Symmetric Schrödinger matrix on a nonuniform mesh with varying mass

Integrating the effective-mass equation over mesh boxes gives a symmetric matrix A and a diagonal matrix L of box widths, joined in Aψ = ELψ. The rescaled matrix L^(-1/2) A L^(-1/2) is symmetric, has the same energies E, and has eigenvectors L^(1/2)ψ.

1. Premises and notation

The equation, on 0 ≤ x ≤ X with ψ(0) = ψ(X) = 0, is

  −(ħ²/2) d/dx[(1/m) dψ/dx] + Vψ = Eψ.

The mass m(x) is positive, the potential V(x) is real, and both are bounded and piecewise continuous. Where m jumps, ψ and the flux J = (1/m) dψ/dx stay continuous.

The mesh has nodes 0 = x_0 < x_1 < … < x_(N+1) = X. The spacings may differ. We use:

• Interval i runs from x_i to x_(i+1) and has length h_i = x_(i+1) − x_i, for i = 0 … N.
• Box i surrounds the interior node x_i and runs between the midpoints of intervals i−1 and i. Its width is L_i = (h_(i−1) + h_i)/2, for i = 1 … N.
• m_i is the mean of m(x) over interval i.
• V_i is the mean of V(x) over box i.
• ψ_i is the unknown at node i, with ψ_0 = ψ_(N+1) = 0.

L without an index is the diagonal matrix with entries L_1 … L_N. Since every L_i is positive, L^(1/2) and L^(-1/2) are the diagonal matrices with entries √L_i and 1/√L_i.

Two approximations define the scheme:

(a) Within each interval, J is replaced by a constant J_i.
(b) Within each box, ψ is replaced by ψ_i in the integrals of Vψ and Eψ.

2. Integrate over one box

The integral of a derivative is the difference of its end values. Box i therefore gives

  −(ħ²/2)[J(right edge) − J(left edge)] + ∫Vψ dx = E ∫ψ dx,

with both integrals taken over the box. The right edge lies in interval i and the left edge in interval i−1. Approximations (a) and (b) turn this into

  −(ħ²/2)(J_i − J_(i−1)) + V_i L_i ψ_i = E L_i ψ_i.

To express J_i through the node values, write dψ/dx = m(x) J_i and integrate over interval i:

  ψ_(i+1) − ψ_i = J_i ∫m dx = J_i m_i h_i.

Hence J_i = (ψ_(i+1) − ψ_i)/(m_i h_i). The mean of the mass enters here, because J is the constant quantity. If an interface sits on a node, m_i is simply the mass of the layer that contains interval i.

3. Read off the matrix

Define one coupling per interval:

  t_i = ħ²/(2 m_i h_i).

It has the dimension energy times length. Inserting the fluxes into the box equation gives

  −t_(i−1) ψ_(i−1) + (t_(i−1) + t_i + V_i L_i) ψ_i − t_i ψ_(i+1) = E L_i ψ_i.

For i = 1 … N this is Aψ = ELψ, with

  A_(i,i) = t_(i−1) + t_i + V_i L_i,
  A_(i,i+1) = −t_i,
  A_(i+1,i) = −t_i,

and zeros elsewhere. The boundary terms vanish because ψ_0 = ψ_(N+1) = 0.

A is symmetric for a structural reason. Boxes i and i+1 share one edge, and the flux that leaves one enters the other. Both rows therefore contain the same t_i, whatever the neighbouring spacings and masses are.

4. Why dividing by the box width loses the symmetry

Multiplying by L^(-1) gives the ordinary eigenvalue problem L^(-1)Aψ = Eψ. Its entries beside the diagonal are

  (L^(-1)A)_(i,i+1) = −t_i/L_i,
  (L^(-1)A)_(i+1,i) = −t_i/L_(i+1).

They differ whenever L_i ≠ L_(i+1). An eigensolver for symmetric matrices requires another form.

5. Split the width between both sides

Set φ = L^(1/2)ψ, so that ψ = L^(-1/2)φ. Insert this into Aψ = ELψ and multiply from the left by L^(-1/2):

  L^(-1/2) A L^(-1/2) φ = E L^(-1/2) L L^(-1/2) φ = Eφ.

With H = L^(-1/2) A L^(-1/2) this reads Hφ = Eφ. Every step can be reversed, so each eigenvector φ of H gives a solution ψ = L^(-1/2)φ with the same E.

H is symmetric, because A and L^(-1/2) are:

  Hᵀ = (L^(-1/2))ᵀ Aᵀ (L^(-1/2))ᵀ = L^(-1/2) A L^(-1/2) = H.

Its entries are

  H_(i,i) = (t_(i−1) + t_i)/L_i + V_i,
  H_(i,i+1) = H_(i+1,i) = −t_i/√(L_i L_(i+1)).

H is as sparse as A: the scaling changes the values of the three diagonals and fills no further entry.

6. What follows for energies and wavefunctions

Real energies. H is real and symmetric. By the spectral theorem it has N real eigenvalues, counted with multiplicity, and N orthonormal real eigenvectors.

Normalisation. For two of these eigenvectors, φ and φ′,

  φᵀφ′ = ψᵀLψ′ = Σ L_i ψ_i ψ′_i.

Unit length of φ thus means Σ L_i ψ_i² = 1, which is the box sum for ∫ψ² dx = 1. The number φ_i² is the probability in box i, and φ_i²/L_i is the probability density at node i.

Lower bound. Multiply Aψ = ELψ from the left by ψᵀ and collect the terms of each interval:

  Σ t_i (ψ_(i+1) − ψ_i)² + Σ V_i L_i ψ_i² = E Σ L_i ψ_i².

The first sum runs over i = 0 … N, the others over i = 1 … N. The first sum is positive: it could vanish only if all node values were equal, hence equal to the boundary value zero. So every E lies above the smallest V_i.

No degeneracy. Row 1 of Aψ = ELψ fixes ψ_2 from ψ_1, row 2 fixes ψ_3, and so on, since no t_i is zero. Each energy therefore has one eigenvector up to a factor.

7. Illustration: a hole in a Si/SiGe well

Take a model SiGe well between two Si barriers, each of the three layers w = 6 nm thick, with ψ = 0 at the outer surfaces. A single hole band at zero in-plane wavevector is used, and hole energy is counted from the band edge in the well. The assumed masses are m_w = 0.2 m_e in the well and m_b = 0.3 m_e in the barriers, with m_e the free-electron mass. The assumed barrier height is V_0 = 0.2 eV. The results below belong to this model.

The mesh has M = 10 intervals per layer, with nodes

  x_i = w [i/M − (g/2π) sin(2πi/M)],  g = 0.8.

Nodes fall on both interfaces, and the mesh is finest there. This gives N = 29 unknowns. The box width is 0.151 nm at the first interface (node M) and 1.05 nm at the well centre. At an interface node, V_i L_i is half of V_0 times the length of the adjoining barrier interval.

The effect of the scaling shows in the coupling between node M and the next node:

  −t_i/L_i = −8.36 eV
  −t_i/L_(i+1) = −5.33 eV
  −t_i/√(L_i L_(i+1)) = −6.68 eV

The first two are the unequal entries of L^(-1)A. The third stands on both sides of the diagonal of H.

Diagonalising H gives the lowest energy

  E_1 = 27.3 meV.

For comparison, solve the differential equation directly. The even solution is a cosine about the well centre, with k = √(2 m_w E)/ħ. In each barrier it is proportional to sinh(κd), where d is the distance from the outer surface and κ = √(2 m_b (V_0 − E))/ħ. Continuity of ψ and of J at an interface requires

  (k/m_w) tan(kw/2) = (κ/m_b) coth(κw).

For 0 < kw/2 < π/2 the left side rises from zero without bound. The right side is positive and falls with E, and E stays below V_0 throughout this range for the parameters used. There is one crossing. Its wavefunction has no interior zero, so by the Sturm oscillation theorem it is the ground state. The root is E = 26.7 meV, and the mesh value differs from it by 2.1 %.

The eigenvector needs its scaling undone before it is read as a wavefunction. The ratio of the value at the interface to the value at the well centre is

  from φ_i: 0.160
  from ψ_i = φ_i/√L_i: 0.422
  from the differential equation, cos(kw/2): 0.433

The raw φ carries the square root of the local box width. Dividing by √L_i removes this imprint of the mesh and returns the wavefunction.

Near both interfaces the φ_i fall well below the solution of the differential equation, while the ψ_i stay close to it. All three are plotted for the ground state relative to their values at the well centre, with w = 6 nm, m_w = 0.2 m_e, m_b = 0.3 m_e, V_0 = 0.2 eV, M = 10 and g = 0.8.

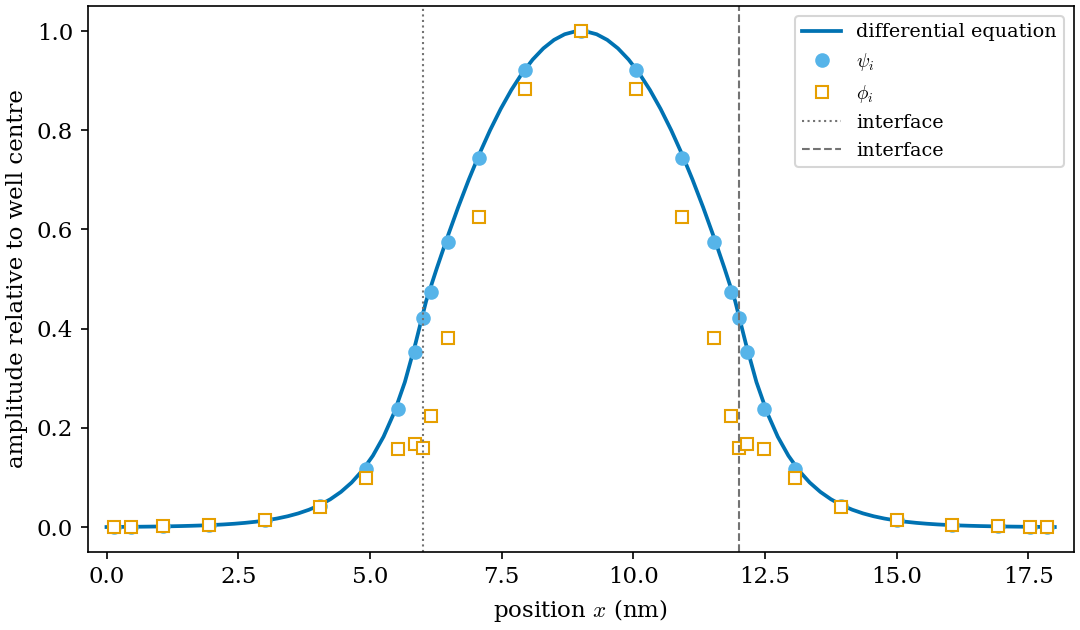

